# Darling–Dennison resonance in a SiH₂ group: limits and scaling

## The model and its dimensionless groups

**Lecturer:** Model a dihydride group on Si(100) as two equivalent bonds, $a$ and $b$, that meet at an angle $\theta$. Each joins a hydrogen isotope of mass $M_{\rm H}$ to one silicon atom, treated as a free mass $M$. The bend and the bonds to the substrate are left out. With bond extensions $r_a,r_b$, momenta $p_a,p_b$ and reduced mass $\mu=M_{\rm H}M/(M_{\rm H}+M)$, the energy is

$$\frac{p_a^2+p_b^2}{2\mu}+V(r_a)+V(r_b)+\frac{\cos\theta}{M}\,p_ap_b+f'r_ar_b,\qquad V(r)=D_e\left(1-e^{-\kappa r}\right)^2 .$$

A single Morse bond has the levels $\omega_m(n+\tfrac12)+x_m(n+\tfrac12)^2$, where

$$\omega_m=\hbar\kappa\sqrt{\frac{2D_e}{\mu}},\qquad x_m=-\chi,\qquad \chi=\frac{\hbar^2\kappa^2}{2\mu}=\frac{\omega_m^2}{4D_e}.$$

Both $\omega_m$ and $x_m$ are energies, and $x_m$ is negative. Values in cm⁻¹ are energies divided by $hc$.

**Student:** That leaves six quantities: $\hbar$, $\mu$, $D_e$, $\kappa$, $f'$ and $\cos\theta/M$. Must we take limits in each?

**Lecturer:** They are built from mass, length and time, so they form three dimensionless groups. With the bond force constant $f=2D_e\kappa^2$, choose

$$\Lambda=\frac{\sqrt{2\mu D_e}}{\hbar\kappa}=\frac{\omega_m}{2\chi},\qquad \phi=\frac{f'}{f},\qquad \gamma=\frac{\mu\cos\theta}{M}.$$

The bound levels of a bond have $n+\tfrac12<\Lambda$. The groups $\phi$ and $\gamma$ measure the potential and kinetic couplings.

Now define ladder operators on the Morse levels by $a|n\rangle=\sqrt n\,|n-1\rangle$, and likewise $b$. I add two premises. First, the coupling terms take the harmonic forms $r_a=\hbar(a+a^\dagger)/\sqrt{2\mu\omega_m}$ and $p_a=i\sqrt{\mu\omega_m/2}\,(a^\dagger-a)$. Second, the terms in $a^\dagger b^\dagger$ and $ab$ are dropped. Then

$$H=\sum_{s=a,b}\left[\omega_m(n_s+\tfrac12)+x_m(n_s+\tfrac12)^2\right]+\lambda(a^\dagger b+b^\dagger a),\qquad \lambda=\frac{\omega_m}{2}(\phi+\gamma).\tag{1}$$

This conserves $N=n_a+n_b$. For $N+\tfrac12<\Lambda$, the $N+1$ local-mode states $|n_a,n_b\rangle$ of given $N$ form a closed block, called a polyad.

**Student:** The dropped terms are of first order in the couplings, like the ones you kept. What do they do?

**Lecturer:** For harmonic bonds we can keep them. The symmetric and antisymmetric coordinates have inverse masses $(1\pm\gamma)/\mu$ and force constants $f(1\pm\phi)$, so their quanta are

$$\omega_m\sqrt{(1\pm\gamma)(1\pm\phi)}=\omega_m\pm\lambda-\frac{\omega_m}{8}(\phi-\gamma)^2+\dots\tag{2}$$

In that limit the dropped terms first act at second order, where they shift both quanta equally. For Morse bonds the two premises define the model, and the polyad results that follow are results for (1).

## The x–K relations

**Lecturer:** Introduce $Z=n_a-n_b$ and $X=a^\dagger b+b^\dagger a$. Since $(n_a+\tfrac12)^2+(n_b+\tfrac12)^2=\tfrac12[(N+1)^2+Z^2]$,

$$H=E_N+\lambda X+\frac{x_m}{2}Z^2,\qquad E_N=\omega_m(N+1)+\frac{x_m}{2}(N+1)^2 .\tag{3}$$

The normal modes are $c_1=(a+b)/\sqrt2$ and $c_3=(a-b)/\sqrt2$, with occupation numbers $v_1,v_3$ and states written $|v_1,v_3)$. Substitution gives

$$N=v_1+v_3,\qquad X=v_1-v_3,\qquad Z=c_1^\dagger c_3+c_3^\dagger c_1 .$$

So $Z$ is diagonal in the local basis and $X$ in the normal basis. Squaring $Z$ with $[c_i,c_j^\dagger]=\delta_{ij}$,

$$Z^2=2v_1v_3+N+c_1^{\dagger2}c_3^2+c_3^{\dagger2}c_1^2 .$$

Write $y_i=v_i+\tfrac12$. Then $2v_1v_3+N=2y_1y_3-\tfrac12$ and $N+1=y_1+y_3$, and (3) becomes

$$H=\omega_1y_1+\omega_3y_3+x_{11}y_1^2+x_{33}y_3^2+x_{13}y_1y_3+\frac{K_{1133}}{4}\left(c_1^{\dagger2}c_3^2+c_3^{\dagger2}c_1^2\right)-\frac{x_m}{4},$$

with $\omega_1=\omega_m+\lambda$, $\omega_3=\omega_m-\lambda$ and the x–K relations

$$x_{11}=x_{33}=\frac{x_{13}}{4}=\frac{K_{1133}}{4}=\frac{x_m}{2}.\tag{4}$$

The off-diagonal term is the Darling–Dennison coupling. It trades two quanta of one mode for two of the other:

$$(v_1+2,v_3-2|H|v_1,v_3)=\frac{K_{1133}}{4}\sqrt{(v_1+1)(v_1+2)\,v_3(v_3-1)} .\tag{5}$$

The harmonic energies of these two states differ by $4\lambda$, which vanishes with the bond coupling while (5) does not. They are therefore treated as quasi-degenerate, by diagonalising the polyad.

**Student:** One matrix has $\lambda$ off the diagonal and the other has $x_m$ there. Why should their eigenvalues agree beyond low order?

**Lecturer:** The states $|n_a,n_b\rangle$ and $|v_1,v_3)$ of given $N$ are two orthonormal bases of one space, and both matrices represent the operator (3). They are related by a unitary transformation, so with the constant $-x_m/4$ kept their eigenvalues are identical for every $\lambda$ and $x_m$.

Equation (3) also reduces the three groups to one. The replacement $b\to-b$ reverses $\lambda$ and exchanges modes 1 and 3 without changing the spectrum. The eigenvalues of $(H-E_N)/\chi$ are therefore fixed by $N$ and

$$\eta=\frac{|\lambda|}{\chi}=\Lambda\,|\phi+\gamma| .\tag{6}$$

Take $\lambda\le0$ unless stated otherwise, and let $\Delta_N$ be the gap between the two lowest levels of a polyad. For $N=1$ the element (5) is absent, the fundamentals lie at $\omega_m+2x_m\pm\lambda$, and $\Delta_1=2|\lambda|$.

## Two quanta

**Student:** I distrust (4). At $\lambda=0$ the bonds are independent, yet you have a resonance constant $K_{1133}=2x_m$. What is it coupling?

**Lecturer:** Look at $N=2$. The state that is odd under exchange of the bonds is $|1,1)=(|2,0\rangle-|0,2\rangle)/\sqrt2$, at $E_2+2x_m$. For the even states, use either $(|2,0\rangle+|0,2\rangle)/\sqrt2$ and $|1,1\rangle$, or $|2,0)$ and $|0,2)$. The blocks of $H-E_2$ are

$$\text{local: }\begin{pmatrix}2x_m&2\lambda\\2\lambda&0\end{pmatrix},\qquad\text{normal: }\begin{pmatrix}x_m+2\lambda&x_m\\x_m&x_m-2\lambda\end{pmatrix}.$$

Both have the eigenvalues $x_m\pm\sqrt{x_m^2+4\lambda^2}$. At $\lambda=0$ the three levels are $2x_m$, $2x_m$ and $0$, as two independent bonds require. Without the Darling–Dennison element they would be $2x_m$, $x_m$ and $x_m$. The element restores the independent-bond spectrum in a basis that mixes the bonds.

The gap and its two expansions are

$$\frac{\Delta_2}{\chi}=\sqrt{1+4\eta^2}-1=\begin{cases}2\eta^2-2\eta^4+\dots,&\eta<\tfrac12,\\[2pt]2\eta-1+\dfrac{1}{4\eta}+\dots,&\eta>\tfrac12.\end{cases}\tag{7}$$

The branch points at $\eta=\pm i/2$ set the ranges of convergence.

**Student:** If the spectra agree, what makes one basis better?

**Lecturer:** The eigenvectors decide. The lowest state has the following weights on the even local pair and on $|2,0)$:

$$w_{\rm loc}=\frac12\left(1+\frac{1}{\sqrt{1+4\eta^2}}\right),\qquad w_{\rm nor}=\frac12\left(1+\frac{2\eta}{\sqrt{1+4\eta^2}}\right).$$

For small $\eta$, $w_{\rm loc}\approx1-\eta^2$. For large $\eta$, $w_{\rm nor}\approx1-1/(16\eta^2)$. They cross at $\eta=\tfrac12$, where both equal 0.854, so the weights and the series give the same crossover.

## Small η: local-mode pairs

**Student:** For larger $N$, the states $|N,0\rangle$ and $|0,N\rangle$ are degenerate and have no matrix element between them. First-order degenerate theory gives no splitting. Where does it come from?

**Lecturer:** From order $N$. Take $N\ge2$ and label the states by $k=n_b$. By (3) they form a chain whose energies above the two ends, and whose links from $k$ to $k+1$, are

$$\epsilon_k=2\chi\,k(N-k),\qquad t_k=\lambda\sqrt{(k+1)(N-k)} .$$

At second order the mean energy of the pair moves by

$$\delta=-\frac{t_0^2}{\epsilon_1}=-\frac{\chi N\eta^2}{2(N-1)} .\tag{8}$$

Let $B$ be the tridiagonal block of the $N-1$ inner states. Eliminating them at an energy $E$, measured from the ends, joins the ends by an element of magnitude $|t_0\cdots t_{N-1}|/\det(B-E)$. The numerator is $|\lambda|^N N!$. To lowest order the denominator is $\epsilon_1\cdots\epsilon_{N-1}=(2\chi)^{N-1}[(N-1)!]^2$. The splitting is twice their ratio.

**Student:** But the energy has moved by $\delta$, and the inner states are coupled to each other. Don't both change that ratio?

**Lecturer:** They do, at relative order $\eta^2$, and so does the normalisation of the end states. Put $S_n=\sum_{j=1}^n1/j$, with $S_0=0$. Partial fractions give $\sum_{k=1}^{N-1}1/[k(N-k)]=2S_{N-1}/N$. The three relative corrections are then:

- from setting $E=\delta$ in the determinant, $\ \delta\sum_{k=1}^{N-1}1/\epsilon_k=-\eta^2S_{N-1}/[2(N-1)]$;
- from the links inside $B$, $\ \sum_{k=1}^{N-2}t_k^2/(\epsilon_k\epsilon_{k+1})=\eta^2S_{N-2}/[2(N-1)]$;
- from the weight an end state loses to its neighbour, $\ -t_0^2/\epsilon_1^2=-N\eta^2/[4(N-1)^2]$.

The first two add to $-\eta^2/[2(N-1)^2]$, so

$$\Delta_N=\frac{4\chi N}{(N-1)!}\left(\frac{\eta}{2}\right)^N\left[1-\frac{(N+2)\,\eta^2}{4(N-1)^2}+O(\eta^4)\right].\tag{9}$$

For $N=2$ this is the first line of (7). At leading order $\Delta_{N+1}/\Delta_N=\eta(N+1)/(2N^2)$, so the splitting falls faster than any geometric sequence in $N$.

## Large η: normal modes

**Lecturer:** For large $\eta$ at fixed $N$, take $\lambda X$ as the unperturbed operator. The diagonal of $x_mZ^2/2$ gives the first-order energy. The element (5) connects each state to at most two others, at distances $\pm4\lambda$, and gives the second-order energy

$$\frac{x_m^2}{16\lambda}\left[v_1(v_1-1)(v_3+1)(v_3+2)-(v_1+1)(v_1+2)v_3(v_3-1)\right].$$

The bracket equals $2(v_1-v_3)(2v_1v_3+N-1)$. Hence

$$E-E_N=\lambda(v_1-v_3)+\frac{x_m}{2}(2v_1v_3+N)+\frac{x_m^2}{8\lambda}(v_1-v_3)(2v_1v_3+N-1)+O\!\left(\frac{\chi^3}{\lambda^2}\right).\tag{10}$$

**Student:** So although $K_{1133}$ equals $x_{13}$, its effect on the levels is smaller by a factor of order $1/\eta$. Is $\eta\gg1$ then enough?

**Lecturer:** It is not, because the coefficients grow with $N$. The two lowest states are $|N,0)$ and $|N-1,1)$, and (10) gives their gap as

$$\Delta_N=2|\lambda|\left[1-\frac{N-1}{2\eta}-\frac{(N-1)(N-3)}{8\eta^2}+\dots\right].\tag{11}$$

For $N=2$ this is the second line of (7). The corrections are small when $\eta\gg N-1$.

Each gap with $N\ge2$ bends from the steep $\eta^N$ law of (9) towards the normal-mode line $\Delta_1/\chi=2\eta$, and the higher the polyad, the larger the $\eta$ it needs to get there. The curves are $\Delta_N/\chi$ from diagonalising (3) for $N=1$ to $5$, on logarithmic axes. The vertical lines mark $\eta$ = 0.212 and 0.771, the values we shall find for the SiH₂ and SiD₂ models.

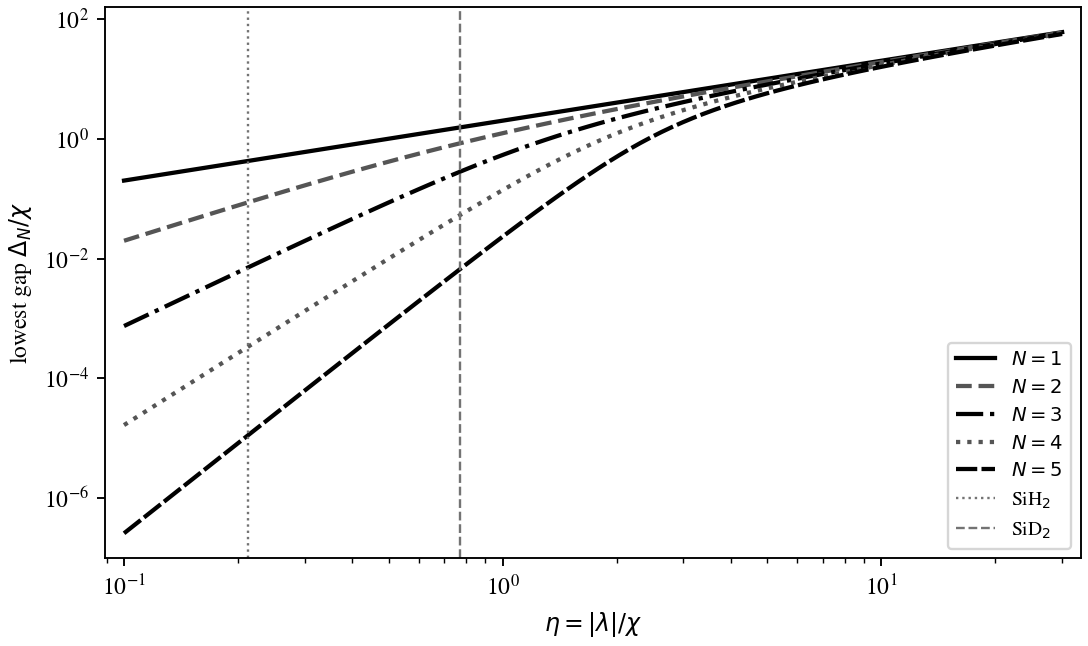

## The crossover at general N

**Student:** Both expansions lose their small parameter in the middle. How do you locate the crossover without them?

**Lecturer:** Use the variational principle, with all $N\ge2$ quanta in one adjustable mode:

$$|u\rangle=\frac{1}{\sqrt{N!}}\left(a^\dagger\cos\frac u2+b^\dagger\sin\frac u2\right)^N|0,0\rangle,\qquad 0\le u\le\pi .$$

This is $|N,0\rangle$ at $u=0$ and $|N,0)$ at $u=\pi/2$. The distribution of $n_b$ is binomial with probability $\sin^2(u/2)$, so $\langle Z^2\rangle=N^2\cos^2u+N\sin^2u$. Also $\langle X\rangle=N\sin u$. The lowest eigenvalue of $H-E_N$ is thus bounded above by

$$W(u)=\chi\left[-\frac{N^2}{2}+\frac{N(N-1)}{2}\sin^2u-\eta N\sin u\right].$$

For $\eta<N-1$ there are two mirror-image minima, at $\sin u=\eta/(N-1)$, each favouring one bond. Their energy is $-\chi N^2/2+\delta$, which reproduces (8). For $\eta\ge N-1$ there is a single minimum at $u=\pi/2$. Its energy, $-\chi\eta N-\chi N/2$, reproduces the first two terms of (10). The trial state therefore localises when $N$ exceeds

$$N_c=1+\eta .\tag{12}$$

Since $\Lambda\omega_m=2D_e$, the corresponding harmonic energy above one quantum is

$$(N_c-1)\,\omega_m=2D_e\,|\phi+\gamma| ,$$

which is free of $\hbar$. In the limit of large $\Lambda$ at fixed $D_e$, $\phi$ and $\gamma$, with $\phi+\gamma\neq0$, any given polyad becomes normal-mode in character, while the crossover stays at this energy.

**Student:** For $N=2$ you now have a crossover at $\eta=1$, and before it was at $\tfrac12$. Which is right?

**Lecturer:** They answer different questions. A symmetric tridiagonal matrix with nonzero links has simple eigenvalues, so for $\eta>0$ the levels of a finite polyad are analytic in $\eta$. A crossover therefore needs a criterion. Equal weights give $\tfrac12$, and the splitting of the variational minimum gives $1$.

**Student:** There is a worse mismatch at large $N$. The weight lost from an end state was $N\eta^2/[4(N-1)^2]$. That reaches order one at $\eta\approx2\sqrt N$, far below $N-1$.

**Lecturer:** There are two scales. Let $N$ grow at fixed $\eta^2/N$, with $\Lambda$ large enough to hold the polyad. At the minimum that favours bond $a$, $\sin^2(u/2)\approx\eta^2/(4N^2)$, and the weight of $|N,0\rangle$ in the trial state is

$$\cos^{2N}\frac u2\;\longrightarrow\;\exp\left(-\frac{\eta^2}{4N}\right).$$

At $\eta=2\sqrt N$ one quantum on average has moved to the other bond. That reduces the overlap with $|N,0\rangle$ by a finite factor, although the fraction of quanta moved is $1/N$. For $2\sqrt N\ll\eta\ll N$ the trial state is concentrated on one bond but spread over many local basis states. The two bonds share its quanta equally from $\eta=N-1$ upward.

## Mass and angle

**Student:** Isotopic substitution leaves the potential of the model unchanged. Can it move a polyad across a crossover?

**Lecturer:** It can. At fixed $D_e$, $\kappa$, $\phi$, $\theta$ and $M$,

$$\omega_m\propto\mu^{-1/2},\qquad K_{1133}\propto\mu^{-1},\qquad\Lambda\propto\mu^{1/2},\qquad\gamma\propto\mu .$$

For $\phi>0$ and an obtuse angle, the two couplings have opposite signs and cancel at $\mu_c=-\phi M/\cos\theta$. Then (6) reads

$$\eta=\Lambda\phi\left|1-\frac{\mu}{\mu_c}\right|=\Lambda|\gamma|\left|1-\frac{\mu_c}{\mu}\right| .\tag{13}$$

For $\mu\ll\mu_c$ the potential coupling dominates, $\lambda$ is positive, and $\eta\propto\mu^{1/2}$ with relative correction $-\mu/\mu_c$. For $\mu\gg\mu_c$ the kinetic coupling dominates, $\lambda$ is negative, and $\eta\propto\mu^{3/2}$ with relative correction $-\mu_c/\mu$.

At fixed mass with $\phi M<\mu$, the same cancellation occurs at an angle $\theta_c$ given by $\cos\theta_c=-\phi M/\mu$. Near it $\lambda$ is linear in $\theta-\theta_c$, so by (9) the splitting closes as $|\theta-\theta_c|^N$.

## Numbers for the dihydride model

**Lecturer:** For SiH₂, assume $\omega_m$ = 2170 cm⁻¹, $\chi$ = 35 cm⁻¹, $\phi$ = 0.005 and $\theta$ = 110°. All four are assumed parameters, so the results belong to the model. The masses are 1.008 amu for H, 2.014 amu for D and 28.085 amu for Si. The implied Morse constants, kept for both isotopes, are $D_e$ = 4.17 eV and $\kappa$ = 1.42 Å⁻¹. The $N=2$ levels below are measured from the ground state, using $E_2-E_0=2\omega_m+4x_m$.

| Quantity | SiH₂ | SiD₂ |
|---|---|---|
| $\omega_m$ (cm⁻¹) | 2170 | 1562 |
| $\lambda$ (cm⁻¹) | −7.43 | −14.0 |
| $x_{11}=x_{33}$ (cm⁻¹) | −17.5 | −9.06 |
| $x_{13}=K_{1133}$ (cm⁻¹) | −70 | −36.2 |
| Second-order term of (2) (cm⁻¹) | −0.077 | −0.15 |
| $\Lambda$ | 31 | 43.1 |
| $\eta$ | 0.212 | 0.771 |
| $N_c$ | 1.21 | 1.77 |
| $N=2$, lower even level (cm⁻¹) | 4127.0 | 2999.1 |
| $N=2$, odd level (cm⁻¹) | 4130.0 | 3014.3 |
| $N=2$, upper even level (cm⁻¹) | 4203.0 | 3065.7 |
| $w_{\rm loc}$ | 0.960 | 0.772 |
| $w_{\rm nor}$ | 0.695 | 0.919 |

The two isotopes lie on opposite sides of $\eta=\tfrac12$, which (13) places at $\mu$ = 1.48 amu. The lowest two-quantum state is nearer the local form in SiH₂ and nearer the normal form in SiD₂. The Darling–Dennison element pushes each even level outward by $\sqrt{x_m^2+4\lambda^2}-2|\lambda|$, which is 23.2 cm⁻¹ and 5.36 cm⁻¹ respectively. By criterion (12), the trial state is localised for $N\ge2$ in both.

**Student:** The reduced mass grows by a factor of 1.93, and its $3/2$ power is 2.68. Yet $\eta$ grows by 3.63. Where is the rest?

**Lecturer:** It is in the last factor of (13). Here $\mu_c$ = 0.411 amu, so $1-\mu_c/\mu$ is 0.578 for H and 0.782 for D. The potential coupling cancels a larger share of the kinetic coupling in the hydride, and it would cancel all of it at $\theta_c$ = 98.3°.

**Student:** And how does (9) compare with the diagonalised polyads?

**Lecturer:** Here is $\Delta_N$ in cm⁻¹, with the $\eta^2$ correction included in the series.

| $N$ | SiH₂, matrix | SiH₂, (9) | SiD₂, matrix | SiD₂, (9) |
|---|---|---|---|---|
| 2 | 3.03 | 3.01 | 15.2 | 8.74 |
| 3 | 0.248 | 0.248 | 5.08 | 5.06 |
| 4 | 0.0118 | 0.0118 | 0.959 | 0.959 |
| 5 | 3.92 × 10⁻⁴ | 3.92 × 10⁻⁴ | 0.120 | 0.120 |

For SiH₂ the series agrees within 1 percent in every row. For SiD₂ at $N=2$, $\eta$ lies outside its range of convergence. There the large-$\eta$ form (11) is closer, at 15.7 cm⁻¹.

The two lowest states are even and odd under exchange of the bonds, so their equal superposition turns into its mirror image in a time $\pi\hbar/\Delta_N$. In the SiH₂ model that time is 1.12 ps for one quantum and 1.42 ns for four.

**Student:** You treated the silicon atom as free, though it belongs to a surface. Does the local character of the hydride survive if I clamp it?

**Lecturer:** Clamping is the limit $M\to\infty$. Then $\mu\to M_{\rm H}$, and $\gamma=(M_{\rm H}/M)\cos\theta\,(1-M_{\rm H}/M+\dots)$ tends to zero. With the same potential, $\lambda\to\omega_m\phi/2$ = 5.33 cm⁻¹ and $\eta\to$ 0.158. The sign of $\lambda$ has reversed, so the symmetric fundamental now lies above the antisymmetric one. The relations (4) keep their form because they do not contain $\lambda$, and with $\eta$ still below $\tfrac12$ the lowest two-quantum state remains nearer the local form.